FREE-ENERGY DISSIPATION IN MODELS A AND B
A self-study guide, applied to antiphase domains in a B2 Fe-Al alloy

Pause at each "Predict" and write down your answer before reading on.

1. Two fields in one alloy

A B2 crystal has two interpenetrating simple cubic sublattices, α and β. Let a and b be the fractions of their sites occupied by Al, with Fe on all other sites. Two fields follow:

composition: c = (a + b)/2
order parameter: φ = (a − b)/Δ

Here Δ > 0 is the magnitude of a − b in the equilibrium ordered state. The two antiphase variants then have φ = +1 and φ = −1, and the surface φ = 0 between them is the antiphase boundary.

Predict: an Al atom on α trades places with an Fe atom on β. Which field changes?

Answer: a falls and b rises by the same amount, so c is unchanged and φ changes. The order parameter can therefore relax locally, without transport of composition. The total amount of Al in a closed region is fixed, so composition needs an equation that conserves its integral. Model A serves the first case and model B the second.

2. Premises and conventions

From here to the end of section 6, φ stands for whichever single field is being evolved: the order parameter in model A, or the composition measured from a reference value in model B.

Let Ω be a fixed, bounded, connected region with a piecewise smooth boundary ∂Ω and outward unit normal n. A subscript t means ∂/∂t at fixed position. The free energy is

F = ∫ [ f(φ) + (κ/2)|∇φ|² ] dV,

with volume integrals over Ω. The premises are:

(P1) f is a smooth function, and φ is smooth in position and time up to the boundary.
(P2) κ is a positive constant, and temperature is uniform and constant.
(P3) n·∇φ = 0 on ∂Ω at all times considered.
(P4) For model B, also n·∇μ = 0 on ∂Ω.

The field μ is defined by

μ = f′(φ) − κ∇²φ.

The two evolution laws are

model A: φ_t = −Lμ
model B: φ_t = ∇·(M∇μ).

The mobilities L and M are non-negative and may vary smoothly with position, time and φ. With φ dimensionless, f and μ are in J/m³, κ is in J/m, L is in m³/(J s) and M is in m⁵/(J s).

3. The rate of change of F for any motion

Postpone the choice of model. Since Ω is fixed and the integrand is smooth, the time derivative may be taken inside the integral.

Predict: what does the chain rule give for each of the two terms?

Answer: the first gives f′(φ)φ_t. The second gives κ∇φ·∇φ_t, because differentiating the square produces a factor 2 that cancels the 1/2. Hence

dF/dt = ∫ [ f′(φ)φ_t + κ∇φ·∇φ_t ] dV.   (1)

To factor out φ_t, the gradient acting on it must be moved.

Predict: which product has a divergence containing ∇φ·∇φ_t?

Answer: the vector φ_t∇φ. The product rule gives

∇·(φ_t∇φ) = ∇φ_t·∇φ + φ_t∇²φ.

Integrate this over Ω, apply the divergence theorem to the left side, and multiply by κ:

∫ κ∇φ·∇φ_t dV = κ∮ φ_t n·∇φ dA − ∫ κφ_t∇²φ dV.

Substitution into (1) collects the volume terms into μ:

dF/dt = ∫ μφ_t dV + κ∮ φ_t n·∇φ dA.   (2)

By (P3) the surface integrand vanishes, so

dF/dt = ∫ μφ_t dV.   (3)

Equation (3) holds for both models, because no evolution law has been used yet.

4. Model A

Predict: insert φ_t = −Lμ into (3). What fixes the sign?

Answer:

dF/dt = −∫ Lμ² dV ≤ 0.   (4)

The integrand is a non-negative mobility times a square, so the integral cannot be negative.

When does the energy stop falling? Suppose L > 0 throughout Ω. A continuous non-negative function with zero integral vanishes everywhere, so dF/dt = 0 requires μ = 0 everywhere. Then φ_t = 0, and the field is stationary at that instant.

Predict: does model A conserve ∫ φ dV?

Answer: not in general. Take a uniform field with f′(φ) ≠ 0 and L > 0. Its Laplacian is zero, so μ = f′(φ), and φ_t = −Lf′(φ) has one sign throughout Ω. The integral of φ then changes.

5. Model B: conservation first

Integrate the evolution law over Ω:

d/dt ∫ φ dV = ∫ ∇·(M∇μ) dV = ∮ M n·∇μ dA = 0.   (5)

The second equality is the divergence theorem, and the third is (P4). The vector J = −M∇μ is the flux of φ, and (P4) makes its normal component zero at the boundary.

6. Model B: dissipation

Put the evolution law into (3):

dF/dt = ∫ μ∇·(M∇μ) dV.

The sign is not yet visible, since μ and the divergence can each take either sign.

Predict: which vector should you differentiate this time?

Answer: μM∇μ. Its divergence is

∇·(μM∇μ) = M|∇μ|² + μ∇·(M∇μ).

Solve for the last term, integrate, and use the divergence theorem:

dF/dt = ∮ μM n·∇μ dA − ∫ M|∇μ|² dV.

The surface term vanishes by (P4), leaving

dF/dt = −∫ M|∇μ|² dV ≤ 0.   (6)

If M > 0 throughout Ω, then dF/dt = 0 requires ∇μ = 0 everywhere. Because Ω is connected, μ is then uniform. It need not be zero: adding a constant to μ changes neither the flux nor (6).

Summary of the premises used: (4) needs the condition on ∇φ, (5) needs the condition on ∇μ, and (6) needs both.

7. Numerical illustration: a shrinking antiphase domain

Return to the order parameter of the B2 alloy, with composition held uniform. Exchanging the labels α and β turns φ into −φ and describes the same crystal displaced by half a body diagonal, so f must be even. Take the model free-energy density

f(φ) = (W/4)(1 − φ²)², with f′(φ) = W(φ³ − φ).

Its minima are at φ = ±1. All parameters below are assumed values for a model alloy, and the results belong to that model:

W = 10⁸ J/m³
κ = 4 × 10⁻¹⁰ J/m
L = 10⁻⁹ m³/(J s), constant
R = 10 nm, the radius of a spherical region Ω

At one instant let the field depend on s = r/R, where r is the distance from the centre, through the assumed profile

φ = −1 + (2/11)(27s² − 21s⁴ + 5s⁶).

It equals −1 at the centre and +1 at the rim, so one variant is enclosed by the other.

Step 1: check the boundary. Differentiation gives

dφ/ds = (12/11) s(1 − s²)(9 − 5s²).

This vanishes at s = 1, as (P3) requires. It is positive for 0 < s < 1, so φ crosses zero once. The antiphase boundary is therefore a single sphere, of radius r₀ = s₀R. Solving φ = 0 gives r₀ = 4.99 nm.

Step 2: find μ. For a radial field the Laplacian is

∇²φ = Λ/R², with Λ = (1/s²) d/ds(s² dφ/ds) = (12/11)(27 − 70s² + 35s⁴).

Define g = κ/(WR²), which here equals 0.0400. Then

μ = Wm, with m = φ³ − φ − gΛ.

There is a second boundary check. Since n·∇φ stays zero in time, n·∇φ_t = 0. With φ_t = −Lμ and constant L > 0, this demands n·∇μ = 0. The profile complies, because dφ/ds and dΛ/ds = (12/11)(140)(s³ − s) both vanish at s = 1.

Step 3: find the motion of the antiphase boundary.

Predict: will the enclosed domain grow or shrink?

Answer: differentiate φ(r₀(t), t) = 0 with respect to time:

(∂φ/∂r)(dr₀/dt) + φ_t = 0.

At φ = 0 we have f′ = 0, so φ_t = Lκ∇²φ. Therefore

dr₀/dt = −(Lκ/R) Λ(s₀)/(dφ/ds at s₀) = −0.162 nm/s.

The negative sign means that the enclosed domain shrinks in favour of the surrounding variant. This is a coarsening step.

Step 4: find the free energy and its rate of change. With dV = 4πR³s² ds, the energy at this instant is

F = 4πWR³ ∫₀¹ [ (1 − φ²)²/4 + (g/2)(dφ/ds)² ] s² ds = 415 eV.

Equation (4) gives

dF/dt = −4πLW²R³ ∫₀¹ m²s² ds = −36.6 eV/s.

Step 5: check the result without the integration by parts. Equation (1), with φ_t = −LWm, reads

dF/dt = −4πLW²R³ ∫₀¹ [ (φ³ − φ)m + g(dφ/ds)(dm/ds) ] s² ds = −36.6 eV/s.

The two routes agree: as the enclosed antiphase domain shrinks, the model alloy loses free energy at the rate 36.6 eV/s at this instant.

The plot below shows how each distance from the centre contributes to −dF/dt in the two routes, for W = 10⁸ J/m³, κ = 4 × 10⁻¹⁰ J/m, L = 10⁻⁹ m³/(J s) and R = 10 nm. The integrand of (1) is negative over part of the radius, whereas that of (4) is nowhere negative. The net areas under the two curves are equal, so the integration by parts redistributes the contributions without changing their total.

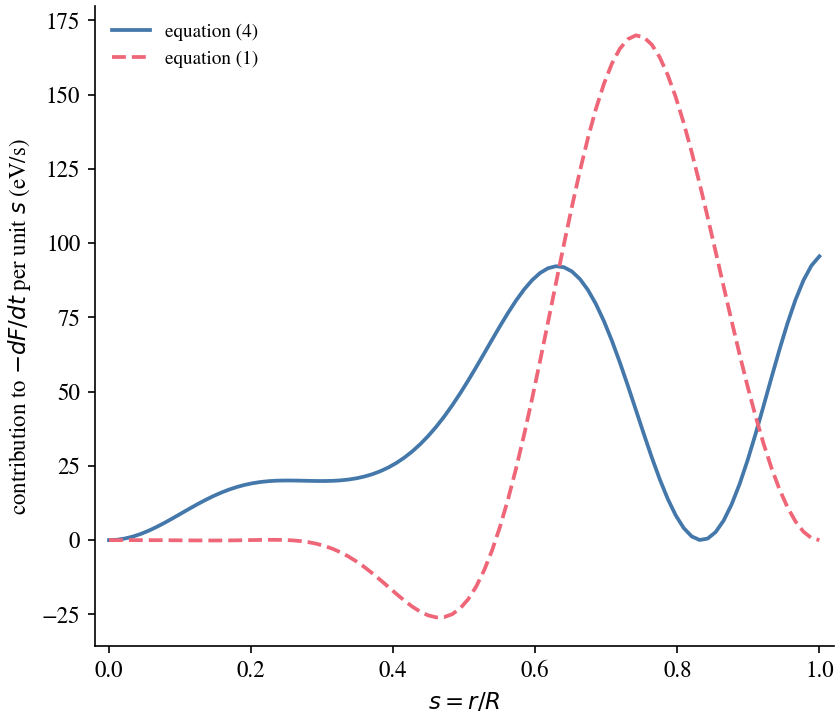

